Appendix: Tetragonal interstitials and the ⟨111⟩ screw dislocation in bcc metals

Conventions. Elasticity is linear and isotropic, with shear modulus μ and Poisson ratio ν. The interstitial is a point defect in an infinite crystal. Ω is the volume per host atom, a the cubic lattice parameter, k the Boltzmann constant and T the temperature. A colon between two tensors means the sum over both indices, σ:λ = Σ σᵢⱼλᵢⱼ. Tensile stress is positive. A negative interaction energy means attraction.

The strain tensor λ of an interstitial is the mean strain of a stress-free crystal per unit concentration, where the concentration c counts interstitials per host atom and all of them have the same orientation. A tetragonal interstitial with its axis along the cube direction eₙ has principal value λ₁ along eₙ and λ₂ across it:

λ⁽ⁿ⁾ = λ₂ 1 + (λ₁ − λ₂) eₙeₙ,  n = 0, 1, 2,

with e₀ = [100], e₁ = [010], e₂ = [001].

Problem 1. Energy of the defect in the field of another source

Represent the interstitial by fixed point forces with zero sum and zero torque. Show that its interaction energy with a dislocation of stress σ is E = −Ω σ:λ.

Solution. Let forces f⁽ᵏ⁾ act at positions R⁽ᵏ⁾ near the origin. The total energy is the elastic energy minus the work term Σ f⁽ᵏ⁾·u(R⁽ᵏ⁾). Split the displacement into the dislocation part u_d, which carries the prescribed jump b, and the continuous part u_f caused by the forces. The mixed elastic energy is the integral of σ_d:ε_f. It vanishes, because σ_d is in equilibrium without body forces, the outer surface is free of traction and u_f has no jump. The mixed term that remains is

E = −Σ f⁽ᵏ⁾·u_d(R⁽ᵏ⁾).

Expand u_d to first order about the defect. The constant term drops out because the forces sum to zero. With the dipole tensor Pᵢⱼ = Σ fᵢ⁽ᵏ⁾Rⱼ⁽ᵏ⁾, which is symmetric because the torque is zero,

E = −P:ε,

where ε is the dislocation's strain at the defect.

To relate P to λ, put the same defect into a crystal of N host atoms and volume V = NΩ under a uniform applied stress s. With the compliance tensor S, the mixed energy is −P:(S:s). The mean strain due to the defect is −1/V times the derivative of this energy with respect to s, which is S:P/V. By definition it is also λ/N. Hence P = Ω C:λ, where C is the stiffness tensor. Since C is symmetric under exchange of its index pairs,

E = −Ω λ:(C:ε) = −Ω σ:λ.

The premises are linear elasticity and a dislocation strain that is uniform over the extent of the defect.

Problem 2. The screw field seen from the cube axes

A straight screw dislocation lies along Z = [111]/√3. Find its stress, and resolve the three cube directions in a frame attached to the line.

Solution. Choose the right-handed orthonormal frame

X = [0 −1 1]/√2,  Y = [2 −1 −1]/√6,  Z = [1 1 1]/√3.

The polar angle θ is measured from X towards Y, and r is the distance from the line. The sign of b is fixed by the displacement

u_Z = bθ/(2π),

so that u_Z grows by b in one turn of increasing θ. The gradient of u_Z has the single component b/(2πr) along the tangential unit vector t = −X sin θ + Y cos θ. Multiplication by μ gives the stress

σ = [μb/(2πr)] (tZ + Zt).

Its trace is 2t·Z = 0 times the prefactor, so the field contains shear and no pressure.

Every cube direction has the same component along the line, eₙ·Z = 1/√3. For the tangential components, e₀ has X-component 0 and Y-component 2/√6, so

e₀·t = √(2/3) cos θ.

The direction e₁ has X-component −1/√2 and Y-component −1/√6. Therefore

e₁·t = sin θ/√2 − cos θ/√6 = √(2/3) cos(θ − 2π/3).

For e₂ the X-component changes sign, which gives √(2/3) cos(θ − 4π/3). The three results combine into

eₙ·t = √(2/3) cos(θ − 2πn/3).

Problem 3. The three orientation energies

Find Eₙ(r, θ). Determine which orientation is lowest at a given θ, and how deep it lies.

Solution. Insert λ⁽ⁿ⁾ into E = −Ω σ:λ. The part λ₂ 1 multiplies the trace of σ and drops out. The remaining part needs

eₙ·σ·eₙ = [μb/(2πr)] · 2(eₙ·t)(eₙ·Z) = [μb/(πr)] (√2/3) cos(θ − 2πn/3).

Hence

Eₙ = −(A/r) cos(θ − 2πn/3),  A = √2 μbΩ(λ₁ − λ₂)/(3π).

The angle θ starts at [0 −1 1]. If the angle is instead counted from the projection of [100] onto the plane normal to the line, that is from Y, then θ = θ′ + π/2 and the same energy reads Eₙ = +(A/r) sin(θ′ − 2πn/3).

Three consequences follow for A > 0.

(i) The three cosines sum to zero, so E₀ + E₁ + E₂ = 0 at every point. Interstitials with random orientations have no mean interaction with the screw.

(ii) Orientation n is lowest in the sector |θ − 2πn/3| < π/3. The three sectors cover the full circle.

(iii) Within its sector the lowest energy runs from −A/r at the centre to −A/(2r) at the edges. Thus at every angle there is an orientation bound by at least A/(2r). At a sector centre, turning the axis from either unfavourable direction to the favourable one releases (3/2)(A/r).

Reversing the sign of b reverses all three energies, which is the same as replacing θ by θ + π.

Problem 4. The same defect near an edge dislocation

Find the interaction with an edge dislocation of equal b, first averaged over the three orientations and then for each orientation.

Solution. Use the frame x = [1 1 1]/√3 along b, y = [1 −1 0]/√2 normal to the slip plane, and z = [1 1 −2]/√6 along the line. The angle φ is measured from x towards y. The Volterra displacement field with an inserted half-plane at y > 0 is

u_x = (b/2π) [φ + xy/(2(1 − ν)r²)],
u_y = −(b/2π) [(1 − 2ν) ln r²/(4(1 − ν)) + (x² − y²)/(4(1 − ν)r²)],

where x and y now denote coordinates. The argument of the logarithm is taken relative to an arbitrary length squared, which adds a rigid shift. Hooke's law in plane strain gives, with D = μb/[2π(1 − ν)],

σ_xx = −(D/r) sin φ (1 + 2cos²φ),
σ_yy = (D/r) sin φ cos 2φ,
σ_xy = (D/r) cos φ cos 2φ,
σ_zz = −2ν(D/r) sin φ.

The trace is −2(1 + ν)(D/r) sin φ.

The average of λ⁽ⁿ⁾ over the three orientations is (λ₁ + 2λ₂)/3 times the unit tensor. The mean edge energy is therefore

Ē = (B/r) sin φ,  B = μbΩ(1 + ν)(λ₁ + 2λ₂)/[3π(1 − ν)].

For λ₁ + 2λ₂ > 0 its minimum −B/r lies at φ = −π/2, on the dilated side. The ratio of the screw amplitude to this edge amplitude is

A/B = √2 (1 − ν)(λ₁ − λ₂)/[(1 + ν)(λ₁ + 2λ₂)].

It depends on the shape of the defect and on ν, while μ, b and Ω cancel.

A single orientation also couples to the shear part of the edge field. Its energy is

Eₙ = −Ω [λ₂ tr σ + (λ₁ − λ₂) eₙ·σ·eₙ].

The direction [100] has components (1/√3, 1/√2, 1/√6) in the frame, so

e₀·σ·e₀ = (D/r) [−(5/6 + ν/3) sin φ + 2cos φ (cos 2φ/√6 + sin φ cos φ/6)].

The direction [010] differs in the sign of its y-component. Its energy at φ equals that of [100] at π − φ, so both have the same minimum. The direction [001] has components (1/√3, 0, −2/√6), and

e₂·σ·e₂ = −(D/r) sin φ [1/3 + 4ν/3 + (2/3)cos²φ].

Write −B*/r for the lowest energy among all orientations and angles. The ratio A/B* then compares the best site at a screw with the best site at an edge, at equal distance.

Problem 5. How an interstitial reorients, and how fast

The interstitial sits on octahedral sites and jumps to nearest octahedral sites. Show that one jump changes the orientation, and compare the time for reorientation with the time for transport.

Solution. The site (a/2, a/2, 0) has its two nearest host atoms at (a/2, a/2, ±a/2), so its axis is [001]. The nearest octahedral sites lie at distance a/2 along ±[100] and ±[010]. The two neighbours along ±[100] have axis [010], and the two along ±[010] have axis [100]. By cubic symmetry each jump changes the axis, and each of the other two orientations is reached through two of the four neighbours.

Let w be the jump rate to one neighbour without stress, and pₙ the fraction of interstitials with orientation n. Under stress, take the rate from n to m as w exp[(Eₙ − Eₘ)/(2kT)], which satisfies detailed balance. For r ≫ a the energies Eₙ are the same at both ends of a jump except for the change of n. To first order in Eₙ/kT, with pₙ = 1/3 + δₙ and E₀ + E₁ + E₂ = 0,

dδₙ/dt = −6w δₙ − 2w Eₙ/kT.

The stationary value is δₙ = −Eₙ/(3kT), and it is approached with the time constant τ = 1/(6w). The mean residence time on a site is 1/(4w), so τ is two thirds of one residence time.

For transport without stress, the four jumps from any site sum to zero and successive jumps are uncorrelated. The mean square displacement is 4wt(a/2)² = wa²t. It reaches L² at t_L = L²/(wa²), so

t_L/τ = 6L²/a².

The rate w cancels. For L ≫ a the orientations settle long before interstitials have been collected from the distance L.

Problem 6. The Snoek atmosphere

Let the local concentration stay at its uniform value c₀, while the orientations reach equilibrium. Find the populations and the free energy gained around the screw. The interstitials are dilute and do not interact with each other.

Solution. With the coupling parameter q = A/(kTr), Boltzmann statistics over the three orientations gives

pₙ = exp[q cos(θ − 2πn/3)]/(3Z),  Z = (1/3) Σ exp[q cos(θ − 2πn/3)].

The populations sum to one. Order arises in the orientations alone, and no interstitial has to be brought in from outside. This ordered region is the Snoek atmosphere.

Relative to random orientations without a dislocation, the free energy per interstitial is

F = −kT ln Z.

For small q, use the averages over n: the cosine gives 0, its square 1/2, and its cube (1/4)cos 3θ. Then

ln Z = q²/4 + (q³/24) cos 3θ + O(q⁴),

and in leading order

F = −A²/(4kTr²).

This leading term is independent of θ. The mean energy follows from ∂(F/kT)/∂(1/kT) as −A²/(2kTr²). Half of the energy gained is therefore spent on the loss of orientational entropy.

The number of interstitials per volume is c₀/Ω. Per unit length of dislocation, the free energy between radii r₁ and r₂ is

G = −(c₀kT/Ω) ∫∫ ln Z r dr dθ,

with θ over the full circle. For A ≪ kTr₁ the leading term yields

G = −πc₀A² ln(r₂/r₁)/(2ΩkT).

The mean interaction with random orientations is zero, so this gain comes entirely from reorientation.

Problem 7. Oxygen in tantalum

Apply the results to a model of O in bcc Ta at 300 K. Compare the screw with the edge, and evaluate the Snoek atmosphere for c₀ = 10⁻⁴.

Solution. The compiled room-temperature stiffnesses of Ta are C₁₁ = 260.2 GPa, C₁₂ = 154.4 GPa and C₄₄ = 82.55 GPa (listed by Blaschke). The ratio 2C₄₄/(C₁₁ − C₁₂) is 1.56, whereas isotropy requires 1. The model replaces the crystal by an isotropic solid with the Voigt averages

μ = (C₁₁ − C₁₂ + 3C₄₄)/5 = 70.7 GPa,
κ = (C₁₁ + 2C₁₂)/3 = 190 GPa,
ν = (3κ − 2μ)/[2(3κ + μ)] = 0.334.

The remaining parameters are assumed: a lattice parameter a = 0.33 nm, octahedral occupation by O, and principal strains λ₁ = 0.5 and λ₂ = −0.05. The numbers below are therefore results of the model. For the Burgers vector a⟨111⟩/2 and two atoms per cubic cell,

b = √3 a/2 = 0.286 nm,  Ω = a³/2 = 0.0180 nm³.

Screw and edge. The formula of Problem 3 gives

A = 0.187 eV nm.

The orientation-averaged edge amplitude is B = 0.193 eV nm, so A/B = 0.970. A numerical search over all angles and the three orientations gives B* = 0.251 eV nm for the best edge site, so A/B* = 0.745. By either measure the screw binds this defect as strongly as the edge to within a factor of two, although the screw field has no pressure.

Orientations near the screw. The coupling parameter q equals 1 at r = A/kT = 7.23 nm. The table lists the depth A/r, the population p₀ of the favoured orientation at the sector centre θ = 0, and the free energy gain −F at the sector centre and at the sector edge θ = π/3.

r (nm) | A/r (meV) | p₀ at θ = 0 | −F at θ = 0 (meV) | −F at θ = π/3 (meV)
2 | 93.5 | 0.991 | 65.3 | 36.3
5 | 37.4 | 0.814 | 14.3 | 9.65
10 | 18.7 | 0.597 | 3.65 | 2.90

Without the dislocation each population would be 1/3.

Far from the line, the free energy gains −F at the sector centre and at the sector edge draw together and approach the small-q term A²/(4kTr²). They are plotted against the distance r for the model of O in Ta at 300 K. Close to the line the small-q term lies above both, and the gain depends clearly on the angle.

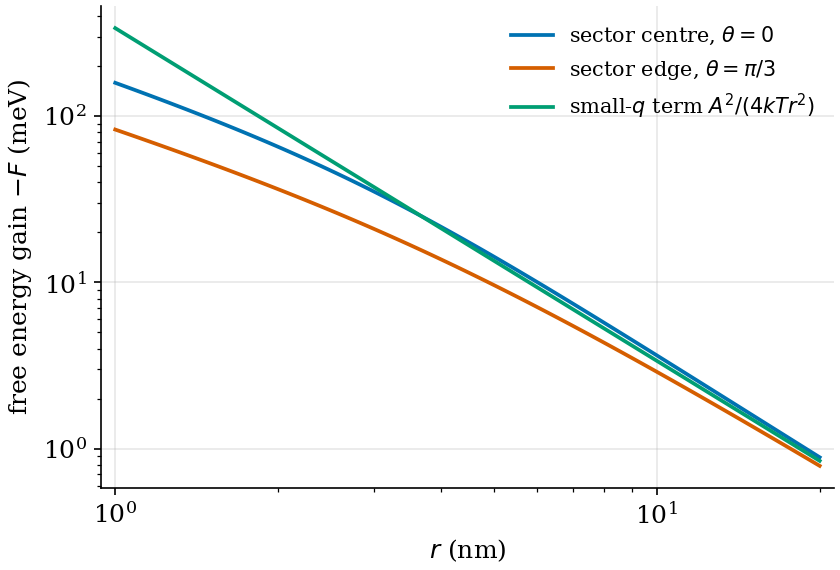

Time scales. For L = 5 nm the ratio of Problem 5 is t_L/τ = 6L²/a² = 1380. In the model this is the factor between the time for unstressed diffusion over L and the time constant for weak-field reorientation.

Energy of the atmosphere. Take an assumed inner cutoff r₁ = 1 nm and an assumed outer radius r₂ = 20 nm. Numerical integration of ln Z gives a free energy gain

−G = 28.1 meV per nm of dislocation line.

The small-q formula would give 35.4 meV per nm. It overestimates the gain here, because its premise A ≪ kTr₁ is not met: at the inner cutoff q is 7.23.

The model thus contains both parts of the result. The screw acts on the tetragonal shape of the interstitial with the energies

Eₙ = −[√2 μbΩ(λ₁ − λ₂)/(3πr)] cos(θ − 2πn/3),

and single jumps between neighbouring sites order the orientations around the line at unchanged local concentration.